\section*{Minimum voltage of a self-sustained sputtering diode: limits and scaling}

\subsection*{The balance and its premises}

A dc diode keeps itself alive when each secondary electron leads to enough ions at the cathode to release one successor. Let $V$ be the cathode fall, $\gamma$ the number of secondary electrons per arriving ion, and $W$ the energy cost per ion pair divided by the elementary charge $e$, so that $W$ is in volts. The cost covers all ionization that follows from the energy a secondary electron gives to the gas. The fraction $\varepsilon_i$ of the ions reaches the cathode, and the fraction $\varepsilon_e$ of the electron energy is spent in the gas before the electron is lost.

One secondary electron starts at rest, gains $eV$, and produces $\varepsilon_e V/W$ ion pairs. The number of successors is therefore
\begin{equation}
k=\frac{\gamma\,\varepsilon_i\,\varepsilon_e V}{W}.
\end{equation}
Each generation multiplies the number of secondary electrons by $k$. With $\gamma$, $\varepsilon_i$, $\varepsilon_e$ and $W$ independent of $V$, the condition $k\ge 1$ requires $V\ge V_{\min}$, with Thornton's result
\begin{equation}
V_{\min}=\frac{W}{\gamma\,\varepsilon_i\,\varepsilon_e}.
\end{equation}

\subsection*{A closure for the two fractions}

To find limits, the fractions must be tied to pressure and geometry.

\textbf{Electrons.} The sheath is taken as collisionless and thin compared with the gap. An electron enters the gas with energy $eV$ and follows a path of length $L$ to the anode. An energy $eV_r$ is unavailable for ionization, and the energy above it falls according to
\begin{equation}
\frac{dE}{ds}=-n\sigma\,(E-eV_r),\qquad n=\frac{p}{k_BT},
\end{equation}
where $\sigma$ is a constant energy-loss cross-section, $p$ the pressure and $T$ the gas temperature. For $V>V_r$ the solution is
\begin{equation}
E(s)=eV_r+e(V-V_r)\,e^{-n\sigma s}.
\end{equation}
The energy given to the gas is $e(V-V_r)\varepsilon_e$, with
\begin{equation}
\varepsilon_e=1-e^{-x},\qquad x=n\sigma L=\frac{p\,\sigma L}{k_BT}.
\end{equation}
Here $\varepsilon_e$ refers to the available energy; it becomes the fraction of the full energy when $V_r=0$.

\textbf{Ions.} An ion reaches the cathode at rate $k_c$ and is lost elsewhere at rate $k_l$. With $r=k_l/k_c$,
\begin{equation}
\varepsilon_i=\int_0^\infty k_c\,e^{-(k_c+k_l)t}\,dt=\frac{1}{1+r}.
\end{equation}

Setting the number of successors to one gives
\begin{equation}
V_{\min}=V_r+\frac{V_t}{1-e^{-x}},\qquad V_t=\frac{W(1+r)}{\gamma}.
\end{equation}
For $V_r=0$ this is Thornton's result with the two fractions written out.

\subsection*{Dimensional analysis}

The stopping law contains $n$ and $\sigma$ through the product $n\sigma$, an inverse length. The variables are then $V_{\min}$, $W$, $V_r$, $\gamma$, $r$, $n\sigma$ and $L$. Seven variables in two independent dimensions, voltage and length, leave five groups:
\begin{equation}
\frac{V_{\min}}{W}=f\!\left(\frac{V_r}{W},\,\gamma,\,r,\,x\right).
\end{equation}
Pressure, path length and gas temperature enter through $pL/T$. Doubling the pressure and halving the path leaves $V_{\min}$ unchanged when $T$, $\gamma$, $r$, $W$ and $V_r$ are held fixed.

\subsection*{Small and large regimes}

\textbf{Collision parameter $x$.} For small $x$, expansion of the exponential gives
\begin{equation}
V_{\min}-V_r=\frac{V_t}{x}\left(1+\frac{x}{2}+\frac{x^2}{12}+\cdots\right).
\end{equation}
The leading term varies as $T/(p\sigma L)$. The first correction adds $V_t/2$, which does not depend on pressure. For large $x$, the geometric series gives
\begin{equation}
V_{\min}-V_r=V_t\left(1+e^{-x}+\cdots\right).
\end{equation}
The leading forms $V_t/x$ and $V_t$ cross at $x=1$, or at the pressure
\begin{equation}
p_\times=\frac{k_BT}{\sigma L}.
\end{equation}
There the full expression is 1.58 times $V_t$. The local pressure exponent joins the two regimes:
\begin{equation}
\frac{d\ln(V_{\min}-V_r)}{d\ln p}=-\frac{x}{e^x-1}.
\end{equation}
It tends to $-1$ for small $x$ and to $0$ for large $x$.

\textbf{Ion-loss ratio $r$.} At fixed $x$, $V_{\min}-V_r$ is proportional to $1+r$. For small $r$ the leading form is constant and the relative correction is $r$. For large $r$ the leading form is proportional to $r$ and the relative correction is $1/r$. The crossover is $r=1$, where half the ions are collected.

\textbf{Yield $\gamma$, ion cost $W$ and residual $V_r$.} Define $g=\gamma\varepsilon_i\varepsilon_e$. Then
\begin{equation}
V_{\min}=\frac{W}{g}\left(1+\frac{gV_r}{W}\right)=V_r\left(1+\frac{W}{gV_r}\right).
\end{equation}
The first form serves small $\gamma$, large $W$ or small $V_r$; the second serves the opposite limits. They meet at $gV_r=W$, where $V_{\min}=2V_r$. Since $g\le\gamma$, this crossover can be reached only if $\gamma\ge W/V_r$.

\subsection*{Numbers for a poorly confined diode}

Consider a model dc diode in argon at 5 Pa and 300 K, with a gap of 5 cm. The cathode stands for tungsten and enters through an assumed yield $\gamma=$ 0.1. Further assumed parameters are $W=$ 30 V, $V_r=$ 15 V, $r=$ 0.5 and $\sigma=$ 0.4 \AA$^2$. Poor confinement means one straight crossing, so $L$ equals the gap.

These inputs give $x=$ 0.241, $\varepsilon_e=$ 0.214 and $\varepsilon_i=$ 0.667. The model's minimum voltage is
\begin{center}
$V_{\min}=$ 2113 V.
\end{center}
Each secondary electron must supply $1/(\gamma\varepsilon_i)=$ 15 ion pairs. It carries 78.6\% of its available energy to the anode.

The leading small-$x$ form gives 1879 V, including $V_r$. Adding the $x/2$ correction gives 2104 V. The pressure exponent is −0.884, and the crossover pressure is 20.7 Pa.

Pressure is varied in the plot of $V_{\min}-V_r$ against its two leading forms, with the path held at 5 cm, the gas at 300 K, and $\gamma$, $r$, $W$, $V_r$ and $\sigma$ at their model values. The full curve follows $V_t/x$ at low pressure and levels off at $V_t$ at high pressure. It lies above both leading forms, most visibly around $p_\times=$ 20.7 Pa, where they cross.

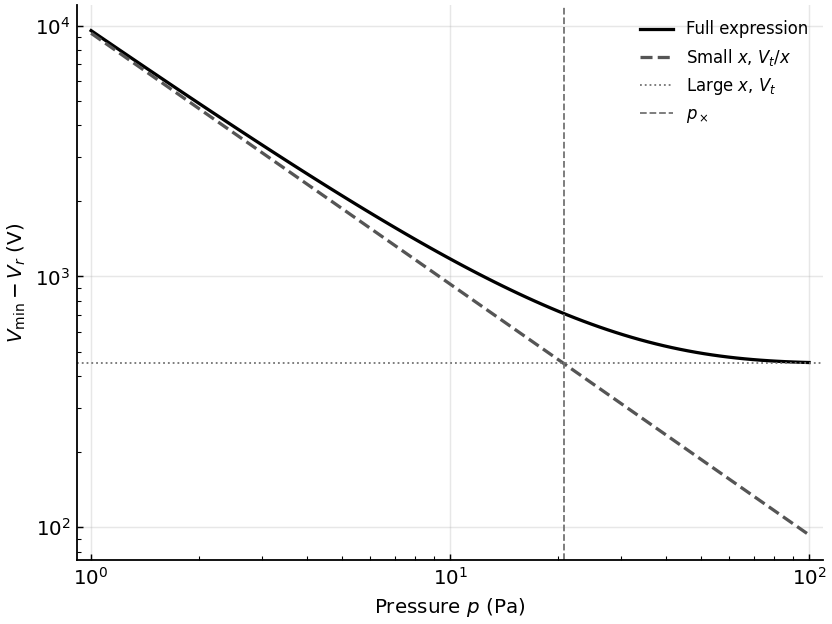

The next table varies pressure alone. The thin column is $V_r+V_t(1/x+1/2)$; the thick column is $V_r+V_t(1+e^{-x})$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ (Pa) & $x$ & Thin (V) & Thick (V) & Full (V)\\
\hline
1 & 0.0483 & 9559 & 893.8 & 9561\\
5 & 0.241 & 2104 & 818.5 & 2113\\
20 & 0.966 & 706.0 & 636.3 & 741.6\\
100 & 4.83 & 333.2 & 468.6 & 468.6\\
\hline
\end{tabular}
\end{center}

The other crossovers, each found by changing one parameter from the model diode, are:

\begin{center}
\begin{tabular}{lc}
\hline
Parameter & Crossover value\\
\hline
Ion-loss ratio $r$ & 1\\
Yield $\gamma=W/(\varepsilon_i\varepsilon_eV_r)$ & 14.0\\
Ion cost $W=gV_r$ & 0.214 V\\
Residual $V_r=W/g$ & 2098 V\\
\hline
\end{tabular}
\end{center}

The assumed $\gamma$ lies below the bound $W/V_r=$ 2. Hence no improvement of $\varepsilon_i$ or $\varepsilon_e$ alone can bring this diode to the residual-energy crossover. In the present state, $V_r$ raises the voltage by 0.715\% relative to $W/g$.

\subsection*{How much electron path is enough?}

Let confinement lengthen the path while the other parameters stay fixed. To bring $V_{\min}-V_r$ within a relative excess $\delta$ of its large-$x$ limit, set $1/(1-e^{-x})=1+\delta$. This gives
\begin{equation}
L_\delta=\frac{k_BT}{p\sigma}\ln\!\left(1+\frac{1}{\delta}\right).
\end{equation}
For $\delta=$ 0.1, the model needs a path of 49.7 cm, or 9.93 gap lengths. The minimum voltage then falls to 510 V. Further lengthening can lower it no further than $V_r+V_t=$ 465 V. Below that value, the remaining routes are a larger $\gamma$, a smaller $r$, a smaller $W$ or a smaller $V_r$.